Scharfetter–Gummel flux for drift-diffusion reactor models

1. Premises and notation

Take one charged species in planar geometry, with coordinate x. Its density is n, its flux is Γ (positive towards +x), and its net volume source is S:

∂n/∂t + ∂Γ/∂x = S,   (1)

Γ = v n − D ∂n/∂x.   (2)

The charge is sq, with q the elementary charge and s = +1 or −1. The mobility μ and the diffusivity D are positive. The drift velocity is v = sμE, where E = −∂φ/∂x and φ is the electric potential.

The density is stored at nodes x_i. Consider one interval, of length h = x_(i+1) − x_i > 0. We seek the flux through the face at its midpoint in terms of the two nodal values n_i and n_(i+1).

Premises:

P1. The flux has the drift-diffusion form (2).
P2. v and D are constant on the interval.
P3. Γ is constant on the interval. By (1), this means S − ∂n/∂t = 0 there.
P4. Where the potential is used (Sections 5 and 8), the species has a uniform temperature T and obeys the Einstein relation D = μV_T, with V_T = k_B T/q and k_B the Boltzmann constant.

P2 and P3 are imposed interval by interval: v, D and Γ may differ from one interval to the next. Section 7 drops P3 and finds the resulting error.

Define

ξ = (x − x_i)/h,   z = vh/D,   Δn = n_(i+1) − n_i.

The local coordinate ξ runs from 0 to 1. The signed number z is the cell Péclet number. Its magnitude is the diffusion time h²/D divided by the drift time h/|v|. No restriction is placed on z.

2. Integration across the interval

Multiply (2) by h/D and change to the variable ξ:

dn/dξ − z n = −Γh/D.   (3)

By P2, z is constant, so e^(−zξ) is an integrating factor:

d/dξ [n e^(−zξ)] = −(Γh/D) e^(−zξ).   (4)

Integrate from ξ = 0 to ξ = 1. By P3, Γ comes out of the integral. For z ≠ 0,

n_(i+1) e^(−z) − n_i = −(Γh/D)(1 − e^(−z))/z.

Solve for the flux:

Γ = (D/h) [z n_i/(1 − e^(−z)) − z e^(−z) n_(i+1)/(1 − e^(−z))].

Introduce the Bernoulli function

B(z) = z/(e^z − 1),   B(0) = 1.   (5)

The coefficient of n_i is z/(1 − e^(−z)) = (−z)/(e^(−z) − 1) = B(−z). In the coefficient of n_(i+1), multiply numerator and denominator by e^z; it becomes z/(e^z − 1) = B(z). The result is the Scharfetter–Gummel (SG) flux:

Γ_SG = (D/h) [B(−z) n_i − B(z) n_(i+1)].   (6)

For z = 0, equation (3) integrates directly to Γ = −DΔn/h. This agrees with (6), since B(0) = 1, which is also the limit of B(z) as z → 0. Thus (6) holds under P1–P3 for every real z.

Reversing the x axis exchanges n_i with n_(i+1) and turns z into −z. Expression (6) then changes sign, as a flux must.

Profile inside the interval. For constant Γ and z ≠ 0, the general solution of (3) is a constant plus a multiple of e^(zξ). Fitting the two nodal values gives

n(ξ) = n_i + Δn g(ξ),   g(ξ) = (e^(zξ) − 1)/(e^z − 1).   (7)

Here g(0) = 0, g(1) = 1 and dg/dξ = B(z) e^(zξ). The derivative is positive, because z and e^z − 1 have the same sign. So n(ξ) stays between its nodal values.

As z → 0, g → ξ and the profile is a straight line. For z > 0, the inequality e^(zξ) ≤ e^z gives g ≤ e^(−z(1−ξ)). At large z the density therefore stays near its upstream value n_i, and the change Δn takes place in a layer of thickness h/z = D/v next to the downstream node. Formula (6) contains this layer even when it is thinner than h.

3. Properties of B

(a) Positivity. B(z) > 0 for all real z, by the sign argument just used. For z ≥ 0, the inequality e^z − 1 ≥ z gives B(z) ≤ 1.

(b) Ratio and difference. From B(−z) = z e^z/(e^z − 1),

B(−z) = e^z B(z),   B(−z) − B(z) = z.   (8)

(c) Even part. Define A(z) = [B(z) + B(−z)]/2. Then

A(z) = (z/2)(e^z + 1)/(e^z − 1) = (z/2) coth(z/2),

and the difference relation in (8) gives

B(z) = A(z) − z/2,   B(−z) = A(z) + z/2.   (9)

(d) Bounds on A. Put y = |z|/2 > 0, so that A = y cosh y/sinh y. Insert the power series of sinh and cosh and collect equal powers, with sums over r = 0, 1, 2, …:

y cosh y − sinh y = Σ 2r y^(2r+1)/(2r+1)!,

(1 + y²/3) sinh y − y cosh y = Σ (4/3) r(r − 1) y^(2r+1)/(2r+1)!.

No term of either sum is negative. Divide by sinh y. The first line gives A ≥ 1, and the second gives A ≤ 1 + y²/3 = 1 + z²/12. The second sum starts at y⁵, so

A(z) = 1 + z²/12 + O(z⁴).   (10)

Also, A = |z|/2 + B(|z|) by (9), and B(|z|) ≤ 1 by (a). Together,

0 ≤ A − 1 ≤ min(z²/12, |z|/2).   (11)

4. Central and upwind limits

Define two comparison fluxes. Both replace ∂n/∂x by Δn/h. The central flux uses the mean density in the drift term:

Γ_c = v (n_i + n_(i+1))/2 − DΔn/h.   (12)

The upwind flux uses the upstream density n_up, which is n_i for v > 0 and n_(i+1) for v < 0:

Γ_u = v n_up − DΔn/h.   (13)

Small |z|. Insert (9) in (6) and use Dz/h = v:

Γ_SG = v (n_i + n_(i+1))/2 − D A(z) Δn/h.   (14)

This is the central flux with D replaced by DA(z). By (11),

|Γ_SG − Γ_c| = (A − 1) D|Δn|/h ≤ (z²/12) D|Δn|/h.

The SG flux thus tends to the central flux as z → 0. The difference, measured against the diffusion term, is of second order in z.

Large |z|. For z > 0, substitute B(−z) = B(z) + z in (6). For z < 0, substitute B(z) = B(−z) − z. Both cases give

Γ_SG = v n_up − D B(|z|) Δn/h.   (15)

Since D B(|z|)/h = |v|/(e^|z| − 1),

|Γ_SG − v n_up| = |v| |Δn|/(e^|z| − 1).

At fixed v and nodal densities, the SG flux tends exponentially to the upwind drift flux v n_up as |z| → ∞. The flux (13) has the same limit, but its distance from the limit is |v| |Δn|/|z|.

Common form. The identity v n_up = v (n_i + n_(i+1))/2 − |v|Δn/2 shows that (13) is the central flux with D replaced by D(1 + |z|/2). By (11), the SG diffusivity DA lies between the central value D and this upwind value. All three fluxes can be written as

Γ = (D/h) [b(−z) n_i − b(z) n_(i+1)],   (16)

with the weights

central: b(z) = 1 − z/2,
upwind: b(z) = 1 + max(−z, 0),
SG: b(z) = B(z).

The upwind and SG weights are positive for every z. One of the two central weights is negative when |z| > 2.

5. Zero flux and the Boltzmann distribution

Adopt P4. Setting Γ = 0 in (2) gives ∂(ln n)/∂x = v/D = −(s/V_T) ∂φ/∂x. For any shape of the potential, the solution is the Boltzmann distribution

n ∝ exp(−sφ/V_T).   (17)

On the grid, take E = −(φ_(i+1) − φ_i)/h as the constant field of the interval. The mobility and h then cancel from z:

z = −s (φ_(i+1) − φ_i)/V_T.   (18)

Setting Γ = 0 in (16) gives n_(i+1)/n_i = b(−z)/b(z). For the SG weights, (8) turns this into

n_(i+1)/n_i = e^z = exp[−s (φ_(i+1) − φ_i)/V_T].

This is the ratio required by (17). Given the nodal potentials, the SG flux reproduces the Boltzmann ratios at any spacing h.

The central ratio is (1 + z/2)/(1 − z/2). It is negative for |z| > 2, so the zero-flux density then changes sign from node to node.

The upwind ratio is 1 + z for z > 0 and 1/(1 + |z|) for z < 0. It is positive, but closer to 1 than e^z, because 1 + |z| < e^|z|. The upwind zero-flux profile is therefore flatter than (17).

Uniqueness. Let Γ = c₁ n_i − c₂ n_(i+1) be any linear two-point flux, with v ≠ 0. Require that it give vn for a uniform density, and zero for the ratio e^z. Then c₁ − c₂ = v and c₁ = e^z c₂. Hence c₂ = v/(e^z − 1) = (D/h)B(z) and c₁ = (D/h)B(−z). These two requirements single out (6).

6. Discrete balance, conservation and positivity

Take a uniform grid with nodes i = 0, …, N. Node i owns a cell of width w_i, equal to h in the interior and h/2 at the two ends. Write Γ_(i+1/2) for the flux (6) between nodes i and i + 1. Close both ends: Γ_(−1/2) = Γ_(N+1/2) = 0.

Let S = G − νn, with a prescribed production rate G ≥ 0 and loss frequency ν ≥ 0. Integrate (1) over a cell, represent the volume terms by their nodal values, and take a backward Euler step Δt from the old densities n_i°:

w_i (n_i − n_i°)/Δt + Γ_(i+1/2) − Γ_(i−1/2) = w_i (G_i − ν_i n_i).   (19)

For prescribed v and D, this is a tridiagonal linear system for the new densities.

Conservation. Sum (19) over all nodes. Each interior flux enters twice, with opposite signs, and cancels:

Σ w_i (n_i − n_i°)/Δt = Σ w_i (G_i − ν_i n_i).   (20)

The particle content changes by the net production and by nothing else.

Positivity. Claim: if all n_i° ≥ 0, then all n_i ≥ 0, for any h and Δt.

Suppose some n_i is negative. Take a maximal run of consecutive nodes j, …, k with negative densities, and sum (19) over this run:

Σ w_i (1/Δt + ν_i) n_i + Γ_(k+1/2) − Γ_(j−1/2) = Σ w_i (G_i + n_i°/Δt).

The right side is non-negative. On the left side:

• The sum is negative, since every n_i in it is negative.
• Γ_(k+1/2) ≤ 0. Either the face is a closed end, or n_k < 0 ≤ n_(k+1), and (6) with B > 0 gives a negative flux.
• Γ_(j−1/2) ≥ 0. Either the face is a closed end, or n_j < 0 ≤ n_(j−1), and (6) gives a positive flux.

The left side is therefore negative. This contradiction proves the claim.

Solvability. Apply the claim to the homogeneous system, G_i = n_i° = 0. If n solves it, so does −n. Both must be non-negative, so n = 0. The matrix is nonsingular and (19) has one solution.

The same proofs hold in the steady state, 1/Δt = 0, provided all ν_i > 0. They use no property of the weights other than their sign. They thus cover the upwind flux for every z, and the central flux when |z| ≤ 2 on all intervals.

Explicit step. Suppose instead that the fluxes are evaluated with the old densities, for uniform v and D and ν = 0. At an interior node the old densities of the neighbours enter with positive coefficients. The coefficient of n_i° is 1 − (DΔt/h²)[B(−z) + B(z)] = 1 − 2(DΔt/h²)A(z). It is non-negative when

Δt ≤ h²/(2DA) = (h/|v|) tanh(|z|/2).

This bound tends to h²/(2D) for small |z| and to h/|v| for large |z|.

7. Error when the flux is not constant

Keep P1 and P2, but let Γ depend on ξ. Equation (4) still holds. Integrate it from 0 to 1 and multiply by −(D/h)B(−z). By (8), the left side becomes expression (6), evaluated with the true nodal densities:

Γ_SG = ∫₀¹ Γ(ξ) W(ξ) dξ,   W(ξ) = B(−z) e^(−zξ).   (21)

The weight W is positive and its integral is 1. So Γ_SG is a weighted mean of the true flux, biased towards the upstream node.

Take a steady state with constant S on the interval. By (1), Γ(ξ) = Γ_mid + Sh(ξ − 1/2), where Γ_mid is the true flux at the face. Integration by parts gives

∫₀¹ ξ W dξ = (B(−z)/z) [(1 − e^(−z))/z − e^(−z)] = (1 − B(z))/z.

Subtract 1/2 and use (9):

Γ_SG − Γ_mid = −Sh (A − 1)/z.   (22)

By (11), the magnitude of this error is at most |S|h·min(|z|/12, 1/2). At fixed v and D, it is thus bounded by |S||v|h²/(12D), which is of second order in h. For |z| → ∞ it tends to |S|h/2, and Γ_SG becomes the true flux at the upstream node.

Effect on the density. Let v < 0 and S > 0 be constant in a region ending at a closed boundary x = L. The steady flux is Γ = S(x − L). Substitution shows that (2) has the linear solution

n = S(x − L)/v + SD/v².

The steady discrete balance requires the same flux S(x − L) at each face. For a linear profile, the mean and the difference quotient in (14) equal the midpoint value and the slope. The discrete equations therefore have the same solution with D replaced by DA:

n_i = S(x_i − L)/v + SDA/v².   (23)

A zero-flux term proportional to exp(vx/D), which decays towards the boundary, may be added to either solution. For the linear parts, the SG density at x = L is A(z) times the true one. A source thus produces a density error on a coarse grid, although the solution stays positive.

8. Illustration: negative ions in the bulk of an SF₆ etch plasma

Model. One species of negative ion (s = −1) occupies a slab that is symmetric about x = 0. Attachment produces it at a uniform rate G. Recombination and detachment remove it at a uniform frequency ν. The flux vanishes at x = 0 by symmetry, and the bulk edge x = L is taken to be closed. The potential is prescribed as

φ(x) = −φ₀ x²/L².

All of the following parameters are assumed, and the results belong to this model:

half-width L = 2 cm,
potential drop φ₀ = 0.5 V,
ion temperature T = 300 K,
mobility μ = 10000 cm²/(V s),
production rate G = 10¹² cm⁻³ s⁻¹,
loss frequency ν = 100 s⁻¹.

P4 gives V_T = 25.9 mV and D = 259 cm²/s. The drift is directed inwards:

v = −γx,   γ = 2μφ₀/L² = 2500 s⁻¹.

In the steady state, production balances loss over the slab, so the mean density is G/ν = 1.00 × 10¹⁰ cm⁻³. Define

X = x/L,   u = nν/G,
P = γL²/D = 2φ₀/V_T = 38.7,
ε = ν/γ = 0.040.

Reference solution. With primes for d/dX, equations (1) and (2) become

−(PXu + u′)′ = εP(1 − u),

that is,

u″ + PXu′ + P(1 − ε)u = −εP.   (24)

A particular solution is the constant −ε/(1 − ε). In the homogeneous equation put η = −PX²/2 and α = (1 − ε)/2. It becomes Kummer's equation,

η d²u/dη² + (1/2 − η) du/dη − αu = 0.

Zero flux at X = 0 selects the solution even in X, which is M(α, 1/2, η). Here

M(α, β, η) = Σ (α)_r η^r/[(β)_r r!],

with (α)_r = α(α + 1)…(α + r − 1) and (α)_0 = 1.

Integrating the balance over the slab shows that zero flux at X = 1 is equivalent to ∫₀¹ u dX = 1. Since (2r + 1)(1/2)_r = (3/2)_r, termwise integration gives

∫₀¹ M(α, 1/2, −PX²/2) dX = M(α, 3/2, −P/2).

This fixes the amplitude:

u(X) = [M(α, 1/2, −PX²/2)/M(α, 3/2, −P/2) − ε]/(1 − ε).   (25)

Grid solution. Take N = 5 intervals, so h = 0.400 cm. By (18), the interval between nodes i and i + 1 has

z = −P(i + 1/2)/N².

From the centre outwards, the values are −0.774, −2.32, −3.87, −5.42 and −6.96. Four of the five have |z| > 2.

Solving the steady form of (19) with each set of weights in (16) gives these values of u:

node 0: reference 4.78, SG 4.74, central 5.21, upwind 3.79
node 1: reference 2.27, SG 2.27, central 2.40, upwind 2.18
node 2: reference 0.287, SG 0.298, central −0.0777, upwind 0.705
node 3: reference 0.0369, SG 0.0444, central 0.0760, upwind 0.174
node 4: reference 0.0123, SG 0.0170, central −0.00989, upwind 0.0411
node 5: reference 0.00112, SG 0.00444, central 0.0123, upwind 0.00902

All three grid solutions have a cell-weighted mean of 1, as (20) requires. The central solution is negative at nodes 2 and 4. The upwind solution is positive but too broad: it is too low at the centre and too high at nodes 2 to 5. The SG solution is positive and has the smallest error at the centre. The relative errors there are −0.78 % (SG), 9.1 % (central) and −21 % (upwind).

Solving (19) with the three sets of weights gives the nodal values plotted here with the reference solution (25), for N = 5, P = 38.7 and ε = 0.040. On the scale of the peak, the SG values follow the reference curve at every node, although the peak spans only about two intervals. The central values overshoot at the centre and dip below zero at X = 2/5, while the upwind values give a lower and broader peak.

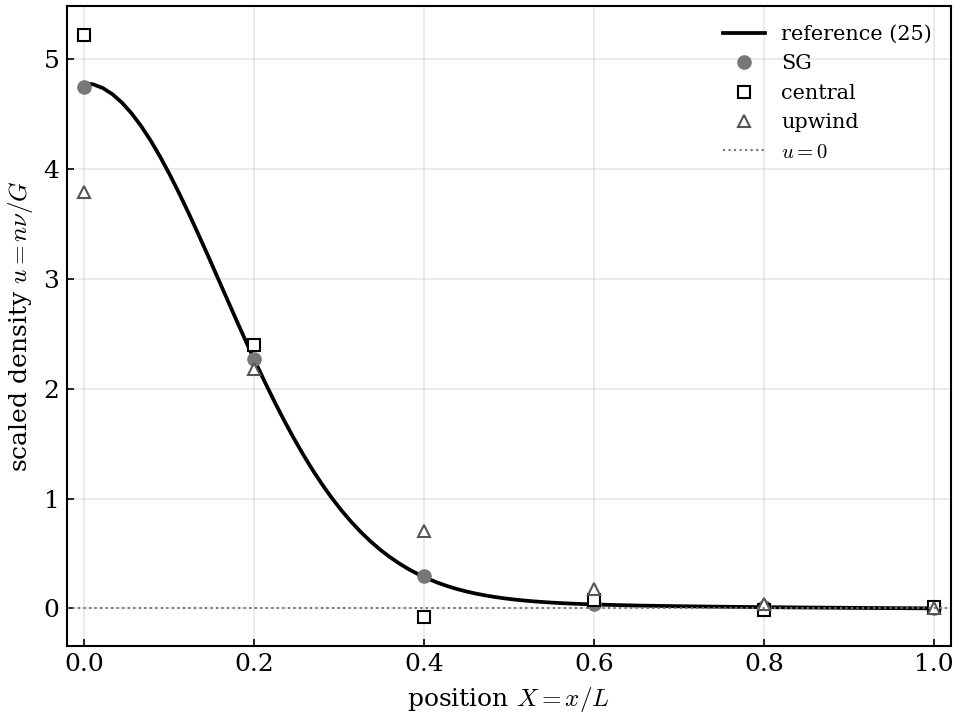

One face in detail. Between nodes 1 and 2,

z = −2.32,   B(−z) = 0.2527,   B(z) = 2.574,
D/h = 646.3 cm/s,
n₁ = 2.268 × 10¹⁰ cm⁻³,   n₂ = 2.981 × 10⁹ cm⁻³.

Formula (6) gives Γ_SG = −1.26 × 10¹² cm⁻² s⁻¹. The reference solution (25) gives −1.23 × 10¹² cm⁻² s⁻¹ at the same face. The flux is negative: ions made in the outer region move inwards and are lost in the dense centre.

Edge density. At x = L the SG density is too high. Equation (23), derived for constant v and S, suggests the factor A(z), taken here with the z of the last interval. The computed ratio of SG density to reference density at the edge is:

N = 5: ratio 3.95, with A = 3.49
N = 10: ratio 1.98, with A = 1.93
N = 20: ratio 1.28, with A = 1.28

On each grid the ratio agrees with A to within a fifth, and it falls towards 1 as the grid is refined.